An f shell has seven orbitals, labelled by $m=-3,\dots,3$, the projection of an electron's orbital angular momentum on a chosen axis. Give it five electrons with parallel spins, as in the sextet terms of Sm³⁺, and two orbitals stay empty. It is easier to follow those two gaps than the five electrons.

A term is a family of states with one total orbital angular momentum $L$. The letters S, P, D, F, G, H, I stand for $L=0$ to 6, and the superscript 6 marks the sextets. Each term has exactly one state for every projection $M_L=-L,\dots,L$ when all spins point up. Each circle, square or triangle below is one possible pair of empty orbitals, and the slanted lines join pairs with the same $M_L$.

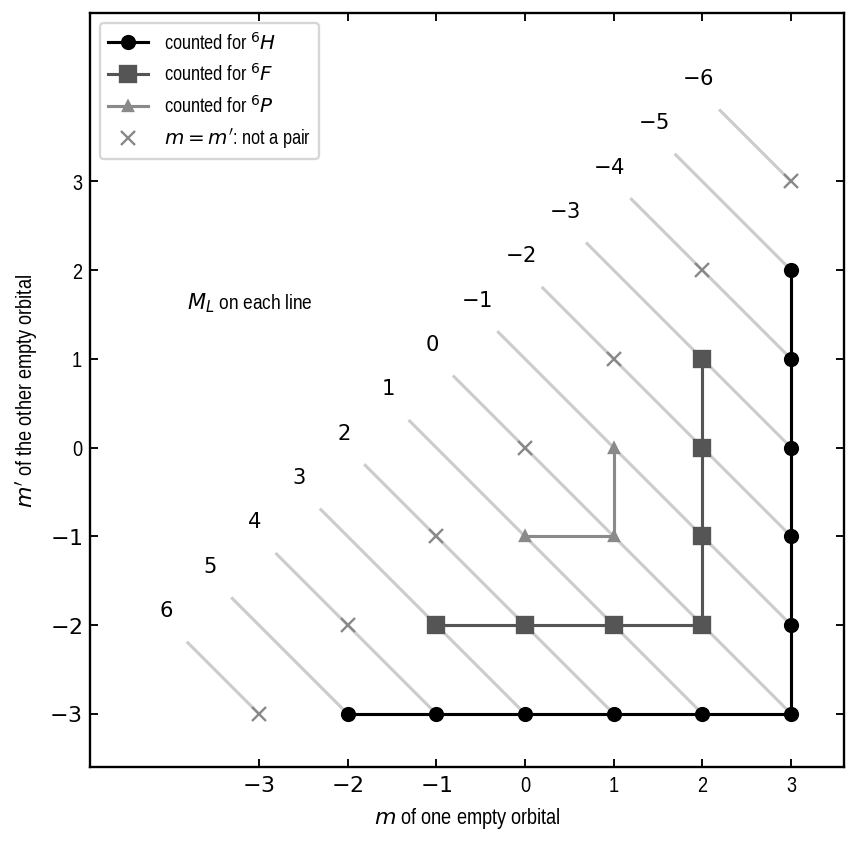

**1. Why is there no sextet with $L=6$?**

Seven occupied orbitals would have projections adding to zero. Five electrons therefore carry whatever the two gaps lack: $M_L=-(m+m')$. To reach $M_L=6$, the gaps must add to $-6$.

Follow the line labelled 6 at the lower left. It meets only a cross, where both coordinates are the same. That would mean emptying one orbital twice, which is not a pair of gaps. In terms of electrons, five parallel spins need five different orbitals (the Pauli principle), and the best they can do is $3+2+1+0-1=5$. A term with $L=6$ would need a state at $M_L=6$, so it cannot exist.

**2. Why does $^6H$ exist, while $^6G$ does not?**

Count the allowed pairs on a line, leaving out the cross. This gives the number of independent states with that $M_L$. Line 5 has one, and since nothing lies above it, this state must begin a term with $L=5$: $^6H$.

That term also needs one state on line 4. A $^6G$ term would need another. Compare the two lines: the count has not risen, so $^6H$ uses up everything on line 4 and leaves no place for $^6G$.

The general rule is

$$\text{number of terms with } L=(\text{pairs on line } L)-(\text{pairs on line } L+1).$$

Continue down to line 0 and note where the count rises. Those steps start the two inner hooks, $^6F$ and $^6P$. Where it stays level, a term is missing, and so $^6D$ and $^6S$ are absent too.

**3. What would happen if the crosses were allowed?**

The crosses lie only on lines with even $M_L$, because $m+m=2m$ is always even. Adding them raises the count on every even line by one and leaves the odd lines alone. On lines 6, 5, 4 and 3 the counts become 1, 1, 2, 2. Now the steps come at even $L$, and the rule gives I, G, D and S. The whole list has switched from odd to even.

This happens in nature when two f electrons, rather than five, occupy the shell. Read the points as their two occupied orbitals; $M_L$ then changes sign, but the counting is the same. With total spin 1, the electrons cannot share an orbital, and the terms are $^3P$, $^3F$, $^3H$. With total spin 0, they can, and the terms are $^1S$, $^1D$, $^1G$, $^1I$. The exclusion of seven points on the diagonal decides which family appears.

**4. Start with six parallel electrons and only $m=-3$ empty. Remove one electron. Every possible result lies on the bottom row, where all the allowed points are black. Why can $^6F$ still appear?**

The colours keep count of states; they do not say that each point is a pure state of one term. Look at line 3, which carries a circle and a square. The true $^6F$ state with $M_L=3$ is a quantum mixture of these two pairs, with weight $\tfrac13$ on the circle and $\tfrac23$ on the square. The $^6H$ state has the opposite weights. Removing the electron with $m=0$ lands on that circle, so the result is $^6F$ with probability $\tfrac13$.

The total share of each term can be found without working out any more mixtures. The six electrons form a $^7F$ term, whose seven spin-up states each have one gap, at $m=-3,\dots,3$. These states differ only in orientation, so each must give the same shares of $^6P$, $^6F$ and $^6H$. We may therefore average over all seven.

There are $7\times6=42$ possible removals. Every allowed pair is reached twice, since either of its gaps could have been there first. Mixing spreads a term over several points but does not change its total number of states. Hence

$$\text{share of a term}=\frac{\text{points on its hook}}{21}.$$

For $^6F$ this is $7/21=\tfrac13$. Count the black circles and you find that $^6H$ takes just over half. These shares treat all electrons of the shell equally and assume terms with definite $L$ and spin; measured intensities also depend on other effects, such as spin–orbit coupling. Within this model, a term with more states receives more of the removals because it offers more places to land.